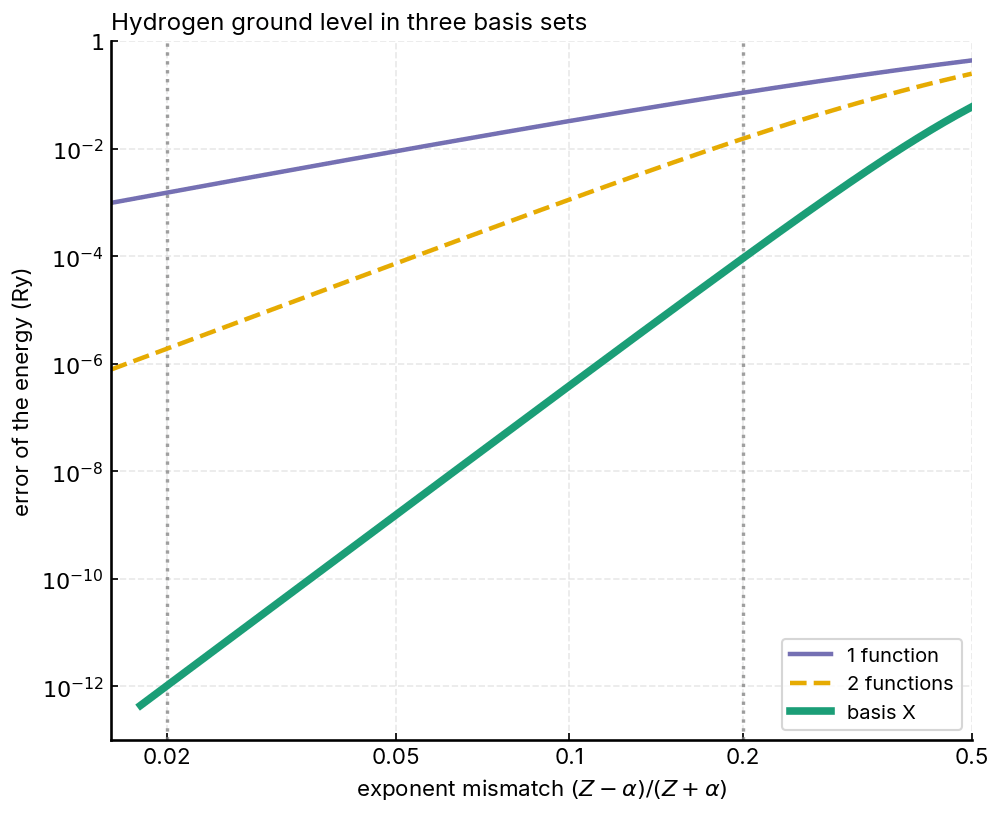

A variational error can reveal how many functions produced it. Here the ground level of nonrelativistic hydrogen with a fixed nucleus ($Z=1$) is computed in bases $r^k e^{-\alpha r}$, with $k=0,\dots,N-1$ and $r$ in bohr. All three curves belong to this family, but for basis X the number $N$ is withheld.

The horizontal axis is $\tau=(Z-\alpha)/(Z+\alpha)$, which measures how far the exponent $\alpha$ lies from the exact value $Z$. The exact function $e^{-Zr}$ can be expanded in polynomials of degree $k$ times $e^{-\alpha r}$, with weights proportional to $\tau^k$. A basis of $N$ functions first fails at $k=N$, so the wavefunction error is of order $\tau^N$. The variational energy error is quadratic in it:

$$\Delta E \simeq C_N\,\tau^{2N}\qquad(\tau\ll 1).$$

On logarithmic axes this is a straight line of slope $2N$. The dotted lines mark one decade in $\tau$, so the number of decades a curve climbs between them is its mean slope. The solid blue curve climbs a little less than two and the dashed curve a little less than four, as $N=1$ and $N=2$ require. The small deficits come from the bending towards the right, where $\tau$ is no longer small. Now count the decades for the thick teal curve, round to the nearest even integer and halve it.

The height of the curve gives a second determination. Carrying the constants through the expansion yields $C_N=2N(N+1)$ Ry, so at the left dotted line, $\tau=0.02$, the candidates are far apart:

| $N$ | $2N(N+1)\,\tau^{2N}$ (Ry) |
|---|---|
| 3 | $1.5\times10^{-9}$ |
| 4 | $1.0\times10^{-12}$ |
| 5 | $6\times10^{-16}$ |

Only one row matches the teal curve there, and it has the $N$ found from the slope. The exponent $2N$ thus counts the functions, and the prefactor checks the count.